RELAXATION ALONG A TILTED EFFECTIVE FIELD

Premises and notation

A spin of gyromagnetic ratio γ sits in a static field B₀ along z, a circularly polarised radio-frequency (rf) field and a random field B(t). Hamiltonians are divided by ħ, so they are angular frequencies. Spin operators are dimensionless, with [Ix, Iy] = iIz. The Larmor frequency is ω₀ = −γB₀, and z is oriented so that ω₀ > 0. With rf amplitude ω₁ ≥ 0 and carrier frequency ω,

H(t) = ω₀Iz + ω₁(Ix cos ωt + Iy sin ωt) + V(t),   V(t) = −γ B(t)·I.   (1)

Offset, effective frequency and tilt angle are defined by

Δ = ω₀ − ω,   ωₑ = √(Δ² + ω₁²),   cos θ = Δ/ωₑ,   sin θ = ω₁/ωₑ.   (2)

Hence tan θ = ω₁/Δ with 0 ≤ θ ≤ π, and θ = π/2 on resonance. Brackets ⟨…⟩ round fields denote the ensemble average. Round a spin operator they denote its expectation value. The coupling strengths are

σz² = γ²⟨Bz²⟩,   σ⊥² = γ²⟨Bx²⟩,   σ² = σz² + 2σ⊥².

P1. B(t) is classical and stationary, and neither the spin nor the rf field acts on it. Its mean is zero, its Cartesian components are uncorrelated, and ⟨Bx²⟩ = ⟨By²⟩.

P2. B(t) is constant between jumps, which form a Poisson process of rate 1/τ. Each jump draws a new field from the same distribution, independently of the past.

P3. Weak coupling: στ ≪ 1. The spin is followed over times t ≫ τ.

P4. Precession about the effective field is fast compared with relaxation: σ²τ ≪ ωₑ.

P5. From Problem 7 on, ωₑ ≪ ω₀.

Problem 1. Spectrum of the random field

Find the correlation function of B(t) and its one-sided Fourier transform.

Solution. The probability of no jump in an interval of length |u| is exp(−|u|/τ). Without a jump the two field values are the same. After one or more jumps they are independent, and their product averages to zero. For Cartesian indices α and β,

⟨Bα(t)Bβ(t − u)⟩ = δαβ ⟨Bα²⟩ g(u),   g(u) = exp(−|u|/τ).   (3)

Integration of the exponential gives

G(Ω) = ∫₀^∞ g(u) exp(iΩu) du = τ/(1 − iΩτ).   (4)

The spectral density is defined as the real part:

j(Ω) = ∫₀^∞ g(u) cos Ωu du = τ/(1 + Ω²τ²).   (5)

In this convention j(0) = τ, and the two-sided transform of g is 2j. Three properties follow from (4) and (5): j is even, G(−Ω) = G(Ω)*, and |G(Ω)| ≤ τ.

Problem 2. The effective field

Set V = 0. Find the propagator, and the spin component that is constant in the frame rotating with the rf field.

Solution. Transform the density operator to ρr = exp(iωtIz) ρ exp(−iωtIz). The von Neumann equation keeps its form, with the Hamiltonian

Hr = exp(iωtIz) H exp(−iωtIz) − ωIz.

The rf term of (1) is a rotated Ix:

Ix cos ωt + Iy sin ωt = exp(−iωtIz) Ix exp(iωtIz).

So Hr = ΔIz + ω₁Ix, which is independent of time. Introduce axes X, Y, Z, obtained by turning x, y, z through θ about y. The spin components along them are exp(−iθIy) Iα exp(iθIy), that is

JX = Ix cos θ − Iz sin θ,   JY = Iy,   JZ = Iz cos θ + Ix sin θ.   (6)

They obey the same commutation rules as Ix, Iy, Iz. By (2), Hr = ωₑJZ, so Z is the axis of the effective field. Returning to the laboratory frame, the propagator is

U(t) = exp(−iωtIz) exp(−iωₑtJZ).   (7)

In the rotating frame JX and JY precess at ωₑ, while JZ is constant: this component is locked. Its decay rate in the presence of V is called R₁ρ.

Problem 3. Rotating the coupling

Write V in rank-1 spherical components and find the correlations of the coefficients. Then express the laboratory components through the tilted ones.

Solution. Define

I₀ = Iz,   I₊₁ = −(Ix + iIy)/√2,   I₋₁ = (Ix − iIy)/√2,

and define J₀, J₊₁, J₋₁ from JZ, JX, JY in the same way. Spherical indices run over +1, 0, −1. Collecting terms in V gives

V(t) = Σₘ Fₘ(t) Iₘ,   (8)

F₀ = −γBz,   F₊₁ = γ(Bx − iBy)/√2,   F₋₁ = −γ(Bx + iBy)/√2.

Apply (3) to the products Fₘ(t)Fₗ*(t − u):

m = l = 0 gives γ²⟨Bz²⟩g = σz²g.
m = l = ±1 gives ½γ²(⟨Bx²⟩ + ⟨By²⟩)g = σ⊥²g.
m = −l = ±1 gives −½γ²(⟨Bx²⟩ − ⟨By²⟩)g = 0.

Products of F₀ with the other two coefficients average to zero, because Bz is uncorrelated with Bx and By. With σ₀ = σz and σ₊₁ = σ₋₁ = σ⊥,

⟨Fₘ(t)Fₗ*(t − u)⟩ = δₘₗ σₘ² g(u).   (9)

Now invert (6): Ix = JX cos θ + JZ sin θ and Iz = JZ cos θ − JX sin θ. Insert JX = (J₋₁ − J₊₁)/√2 and iJY = −(J₊₁ + J₋₁)/√2. The result is

Iₘ = Σₙ dₘₙ(θ) Jₙ,   (10)

where d is the rank-1 Wigner matrix. With c = cos θ, s = sin θ and the columns in the order n = +1, 0, −1:

m = +1:   (1 + c)/2,   −s/√2,   (1 − c)/2
m = 0:   s/√2,   c,   −s/√2
m = −1:   (1 − c)/2,   s/√2,   (1 + c)/2

The entries are real and at most 1 in modulus. Their squares are unchanged when m and n both change sign.

Problem 4. Equation of motion

Transform V to the interaction picture of (7). Derive the equation for the expectation value of a spin operator A under P1 to P4.

Solution. The rule [Iz, Iₘ] = mIₘ gives

exp(iωtIz) Iₘ exp(−iωtIz) = exp(imωt) Iₘ.

In the same way the rotation about Z multiplies Jₙ by exp(inωₑt). Apply the first rotation to (8), then use (10), then apply the second rotation:

Ṽ(t) = U†VU = Σₘₙ Fₘ(t) dₘₙ exp(iΩₘₙt) Jₙ,   Ωₘₙ = mω + nωₑ.   (11)

Under P1 and P3 the ensemble average ρ̃ of U†ρU obeys the Bloch–Redfield equation, which is of second order in V:

dρ̃/dt = −∫₀^∞ du ⟨[Ṽ(t), [Ṽ(t − u), ρ̃(t)]]⟩.   (12)

The average acts on the two factors Ṽ. From here on ⟨A⟩ = Tr(ρ̃A). Multiply (12) by A and take the trace. Cyclic invariance of the trace moves the commutators onto A:

Tr(A[Ṽ(t), [Ṽ(t − u), ρ̃]]) = Tr(ρ̃[Ṽ(t − u), [Ṽ(t), A]]).

Since Ṽ is Hermitian, Ṽ(t − u) may be written as the adjoint of (11), with summation indices l and k. Equation (9) sets l = m, so the phases exp(imωt) cancel. The integral over u is (4). This leaves

d⟨A⟩/dt = −Σₘₙₖ σₘ² dₘₙ dₘₖ G(Ωₘₖ) exp[i(n − k)ωₑt] ⟨[Jₖ†, [Jₙ, A]]⟩.

For each pair n, k the sum over m has modulus at most Σₘ σₘ²τ = σ²τ. Terms with n ≠ k oscillate at ωₑ or 2ωₑ. By P4 they oscillate many times before ⟨A⟩ changes, and they are replaced by their time average, zero. This is the secular approximation. The terms with n = k give

d⟨A⟩/dt = −Σₙ Kₙ ⟨[Jₙ†, [Jₙ, A]]⟩,   Kₙ = Σₘ σₘ² dₘₙ² G(Ωₘₙ).   (13)

Reversing the signs of m and n keeps σₘ² and dₘₙ² and reverses Ωₘₙ. Therefore K₋₁ = K₊₁*, and K₀ is real.

Problem 5. Decay constants

Evaluate (13) for A = J₀ and for A = J₊₁. Obtain the longitudinal rate R₁ and the transverse rate R₂ of the spin without rf field.

Solution. The algebra needed is

[J₀, Jₙ] = nJₙ,   [J₋₁, J₊₁] = J₀,   J₊₁† = −J₋₁,   J₋₁† = −J₊₁.

For A = J₀ the term n = 0 vanishes. The other two are

[J₊₁†, [J₊₁, J₀]] = [J₋₁, J₊₁] = J₀,
[J₋₁†, [J₋₁, J₀]] = −[J₊₁, J₋₁] = J₀.

So the equation closes on ⟨J₀⟩:

d⟨J₀⟩/dt = −R₁ρ⟨J₀⟩,   R₁ρ = K₊₁ + K₋₁ = 2 Re K₊₁.   (14)

J₀ commutes with exp(−iωₑtJZ), so ⟨J₀⟩ is also the locked component in the rotating frame. In this classical-field model it decays as exp(−R₁ρt).

For A = J₊₁ the term n = +1 vanishes. The other two are

[J₀, [J₀, J₊₁]] = J₊₁,
[J₋₁†, [J₋₁, J₊₁]] = −[J₊₁, J₀] = J₊₁.

Hence d⟨J₊₁⟩/dt = −(K₀ + K₋₁)⟨J₊₁⟩. The real part of K₀ + K₋₁ is the decay rate, and the imaginary part shifts the precession frequency.

Without rf field ω₁ = 0, and the carrier may be chosen as ω = 0. Then θ = 0, ωₑ = ω₀, the matrix d is the unit matrix and Jₙ = Iₙ. Equation (13) gives K₀ = σz²τ and K₊₁ = σ⊥²G(ω₀). Thus

R₁ = 2σ⊥² j(ω₀),   R₂ = R₁/2 + σz² j(0).   (15)

Problem 6. The locked component at any tilt

Write out R₁ρ under P1 to P4. Check the limit ω₁ → 0 for both signs of Δ.

Solution. By (13) and (14) the column n = +1 of d is needed. Each laboratory component m contributes one weight and one frequency:

m = 0:   d² = ½ sin²θ,   Ω = ωₑ
m = +1:   d² = w₊ = (1 + cos θ)²/4,   Ω = ω + ωₑ
m = −1:   d² = w₋ = (1 − cos θ)²/4,   Ω = −ω + ωₑ

Add the three terms, double the real part and use the evenness of j:

R₁ρ = σz² sin²θ j(ωₑ) + 2σ⊥² [w₊ j(ω + ωₑ) + w₋ j(ω − ωₑ)].   (16)

Call the first term the longitudinal-field term and the rest the transverse-field term. The first arises because Bz has the component Bz sin θ perpendicular to the lock axis. The rotation about z leaves Bz unchanged, so its spectrum is sampled at ωₑ. That rotation modulates Bx and By at ω, so their spectrum is sampled at ω ± ωₑ.

Let ω₁ → 0 with Δ > 0. Then θ → 0, w₊ → 1, w₋ → 0 and ω + ωₑ → ω + Δ = ω₀. With Δ < 0 instead, θ → π, w₊ → 0, w₋ → 1 and ω − ωₑ → ω + Δ = ω₀. In both cases (16) tends to R₁ of (15).

Problem 7. The off-resonance formula

Add P5. Express R₁ρ through R₁, and bound the error of this step.

Solution. Since ω = ω₀ − ωₑ cos θ, the two high frequencies are

ω ± ωₑ = ω₀ + ωₑ(±1 − cos θ).

Each lies within 2ωₑ of ω₀. Replace both spectral densities by j(ω₀). The weights add up to

w₊ + w₋ = (1 + cos²θ)/2 = cos²θ + ½ sin²θ.

By (15) the transverse-field term becomes R₁(cos²θ + ½ sin²θ). Restoring σz² = γ²⟨Bz²⟩ gives the result, valid under P1 to P5:

R₁ρ = R₁ cos²θ + sin²θ [R₁/2 + γ²⟨Bz²⟩ j(ωₑ)].   (17)

It is even in Δ. On resonance it reads R₁ρ = R₁/2 + σz² j(ω₁), which is R₂ with j(0) replaced by j(ω₁).

For the error, write either high frequency as ω₀(1 + x). Then |x| ≤ ε, where ε = 2ωₑ/ω₀ is taken below 1. With a = ω₀τ, equation (5) gives

j(ω₀)/j(ω₀(1 + x)) = [1 + a²(1 + x)²]/(1 + a²).

The right side is a weighted mean of 1 and (1 + x)², so it lies between (1 − ε)² and (1 + ε)². Each replaced spectral density therefore differs from j(ω₀) by at most the fraction 1/(1 − ε)² − 1. The weights w₊ and w₋ are not negative. The longitudinal-field term is not negative either, and it is the same in (16) and (17). Hence, for any τ,

|rate (16) − rate (17)| / rate (17) ≤ 1/(1 − ε)² − 1.   (18)

For small ε the bound is 2ε = 4ωₑ/ω₀ to first order, so P5 justifies the replacement.

The leading correction follows by expanding the transverse-field term in ωₑ at fixed θ and ω₀. The frequency shifts enter through

w₊(1 − cos θ) − w₋(1 + cos θ) = ½ sin²θ cos θ.

To first order, rate (16) exceeds rate (17) by σ⊥²ωₑ sin²θ cos θ (dj/dΩ), with the derivative taken at ω₀. This correction vanishes on resonance and is odd in Δ.

Problem 8. Fast fluctuations, and finding τ

(a) Reduce (17) for ωₑτ ≪ 1 and bound the error.
(b) Find τ and σz from R₁ and two lock rates.

Solution. (a) For ωₑτ ≪ 1, j(ωₑ) tends to j(0). By (15) the square bracket of (17) becomes R₂. Call the resulting short form Rs:

R₁ρ ≈ Rs = R₁ cos²θ + R₂ sin²θ.   (19)

Subtract (17) from it:

Rs − R₁ρ = σz² sin²θ [j(0) − j(ωₑ)] = σz²τ sin²θ · ωₑ²τ²/(1 + ωₑ²τ²).   (20)

So Rs is an upper bound on rate (17). Since σz²τ sin²θ ≤ Rs, the difference is at most the fraction ωₑ²τ²/(1 + ωₑ²τ²) of Rs. No condition on ω₀τ was used.

If in addition ω₀τ ≪ 1 and the field is isotropic (σ⊥ = σz), then (15) gives R₁ = R₂ = 2σz²τ. The lock rate is then 2σz²τ at every tilt.

(b) For sin θ ≠ 0, remove the R₁ terms from (17):

Q = (R₁ρ − R₁ cos²θ)/sin²θ − R₁/2 = σz² j(ωₑ).

By (5), 1/Q = 1/(σz²τ) + (τ/σz²)ωₑ². This is a straight line in ωₑ², and the ratio of slope to intercept is τ². Let two locks have different effective frequencies ωₑ and ωₑ′, and values Q and Q′. Then Q(1 + ωₑ²τ²) = Q′(1 + ωₑ′²τ²) = σz²τ, so

τ² = (Q − Q′)/(Q′ωₑ′² − Qωₑ²),   σz² = Q(1 + ωₑ²τ²)/τ.   (21)

By (2), two offsets of different magnitude at one rf amplitude supply the two effective frequencies.

Problem 9. A check without the master equation

Take Bx = By = 0, and let −γBz have the values +σz and −σz with equal probability. Find the decay rate along Z directly from the precession equations.

Solution. In the rotating frame the spin vector precesses with angular velocity W ± σz ẑ, where W = (ω₁, 0, Δ) and ẑ is the unit vector along z. By P2 half of the jumps reverse the sign, so the reversal rate is 1/(2τ). Let S₊ and S₋ be the contributions to the mean spin vector from the members of the ensemble with each sign. Precession and exchange give

dS₊/dt = (W + σz ẑ) × S₊ − (S₊ − S₋)/(2τ),
dS₋/dt = (W − σz ẑ) × S₋ + (S₊ − S₋)/(2τ).

For the sum S = S₊ + S₋ and the difference D = S₊ − S₋,

dS/dt = W × S + σz ẑ × D,   dD/dt = W × D − D/τ + σz ẑ × S.   (22)

These are six linear equations with constant coefficients. Solutions proportional to exp(pt) exist where their determinant vanishes. With q = p + 1/τ, expansion of the determinant gives

pq(p² + ωₑ²)(q² + ωₑ²) + σz²[2p²q² + ω₁²(p² + q²) − 2pqΔ²] + σz⁴pq = 0.   (23)

At σz = 0 there is a simple root p = 0, whose solution is S along W: the locked component. For small σz this root is of order σz². Keep that order in (23), with q → 1/τ:

(p/τ) ωₑ² (1/τ² + ωₑ²) + σz²ω₁²/τ² = 0.

Therefore

−p = σz² (ω₁²/ωₑ²) τ/(1 + ωₑ²τ²) = σz² sin²θ j(ωₑ).

This is (17) with R₁ = 0, as (15) requires for σ⊥ = 0. The root of (23) itself contains all orders in σz, so it measures the error of (12) and of the secular step for this field.

Problem 10. Off-resonance lock of protons in a model oxide

Dilute protons hop between sites in a model gate oxide at T = 260 K. They are treated as independent spins, and each hop draws a new local field as in P2. The mean time between hops is taken as τ = τ₀ exp(Ea/(kB T)), with kB the Boltzmann constant and assumed values τ₀ = 0.1 ps and Ea = 0.35 eV. The local field is taken as isotropic, with an assumed strength σz/2π = σ⊥/2π = 1 kHz. All results below belong to this model.

The Larmor frequency is ω₀/2π = 40 MHz and the rf amplitude is ω₁/2π = 50 kHz. The carrier is set to the offsets Δ/2π = 0, 50, 150, 500 and 1500 kHz. The spins start polarised along Z.

(a) Find τ, R₁ and R₂, and check P3 to P5.
(b) Tabulate R₁ρ and compare it with the short form.
(c) Find the errors of (17) against (16) and (23).
(d) Find the offset at which the longitudinal-field and transverse-field terms are equal.
(e) Treat two rates from (16) as readings, and recover τ and σz.

Solution. (a) The hopping law gives τ = 609 ns. Then ω₀τ = 153 and ω₁τ = 0.191. From (15),

R₁ = 0.00205 s⁻¹,   R₂ = 24.0 s⁻¹.

For the isotropic field σ² = 3σz². P3 holds, with στ = 0.0066. The ratio in P4 is largest on resonance, where σ²τ/ωₑ = 2.3 × 10⁻⁴. The ratio in P5 is largest at the largest offset, where ωₑ/ω₀ = 0.038.

(b) Use (2) for θ and ωₑ, (17) for R₁ρ and (19) for Rs.

Δ/2π (kHz) | θ (degrees) | ωₑτ | R₁ρ (s⁻¹) | Rs (s⁻¹)
0 | 90.0 | 0.191 | 23.2 | 24.0
50 | 45.0 | 0.270 | 11.2 | 12.0
150 | 18.4 | 0.605 | 1.76 | 2.40
500 | 5.7 | 1.92 | 0.0527 | 0.240
1500 | 1.9 | 5.74 | 0.00284 | 0.0287

The decay time 1/R₁ρ grows from 43.1 ms on resonance to 352 s at the largest offset. A larger offset lowers both factors of the longitudinal-field term, sin²θ and j(ωₑ). The short form contains the first effect and omits the second. It is too large by 3.7 percent on resonance, and by a factor of 10.1 at the largest offset, where ωₑτ > 1.

(c) At the largest offset, (18) limits the relative difference between (16) and (17) to 0.17. Direct evaluation of (16) for the five rows gives a largest relative difference of 3.0 × 10⁻⁵.

For the two-valued field of Problem 9, take the same σz and τ and the offset 150 kHz. The longitudinal-field term of (17) is 1.76 s⁻¹. The decay rate −p found by solving (23) numerically differs from it by the fraction 2.0 × 10⁻⁵.

(d) Put v = ωₑ², so that sin²θ = ω₁²/v. The two terms of (17) are equal when

σz²τω₁²/[v(1 + vτ²)] = R₁[1 − ω₁²/(2v)].

For the isotropic field, (15) gives σz²τ/R₁ = (1 + ω₀²τ²)/2. The field strength cancels, and the condition becomes

(2v − ω₁²)(1 + vτ²) = ω₁²(1 + ω₀²τ²).

This is a quadratic equation in v. With b = 2 − ω₁²τ², its positive root is

v = [√(b² + 8ω₁²τ²(2 + ω₀²τ²)) − b]/(4τ²).

The offset follows from Δ² = v − ω₁², which gives |Δ|/2π = 1170 kHz. The product (2v − ω₁²)(1 + vτ²) grows with v for v ≥ ω₁², so beyond this offset the transverse-field term is the larger one. The last row of the table lies in that range, with R₁ρ/R₁ = 1.38.

The crossing of the two terms of (17) is shown in the figure, where they are plotted against the offset with their sum R₁ρ and the short form Rs, at fixed ω₁/2π = 50 kHz, ω₀/2π = 40 MHz, σz/2π = σ⊥/2π = 1 kHz and τ = 609 ns. The transverse-field term stays between R₁/2 and R₁, while the longitudinal-field term falls steeply and passes below it at 1170 kHz, beyond which R₁ρ levels off towards R₁. The short form omits the decrease of j(ωₑ) and so approaches R₁ only at much larger offsets.

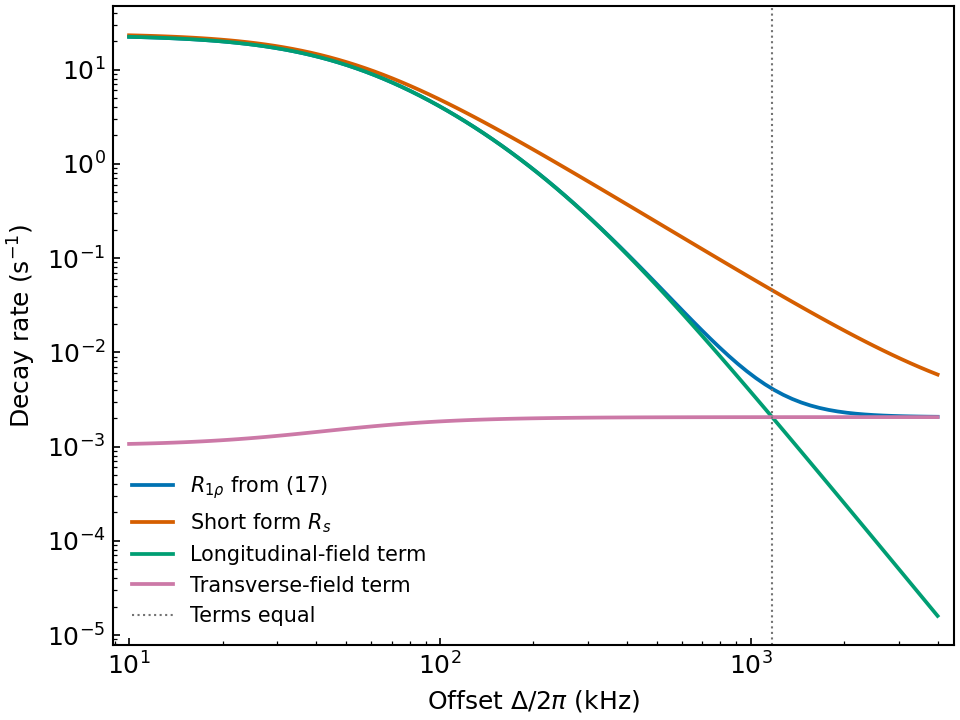

(e) Take the rates (16) on resonance and at the offset 500 kHz, together with R₁ from (a). Removing the R₁ terms as in Problem 8 gives

Q = 23.18 s⁻¹ at ωₑ/2π = 50.00 kHz,
Q′ = 5.121 s⁻¹ at ωₑ′/2π = 502.5 kHz.

Equation (21) returns τ = 609 ns and σz/2π = 1.00 kHz, in agreement with the model's values. Thus R₁ and the lock rates at two offsets determine both the hopping time and the field strength of the model at one temperature and one rf amplitude.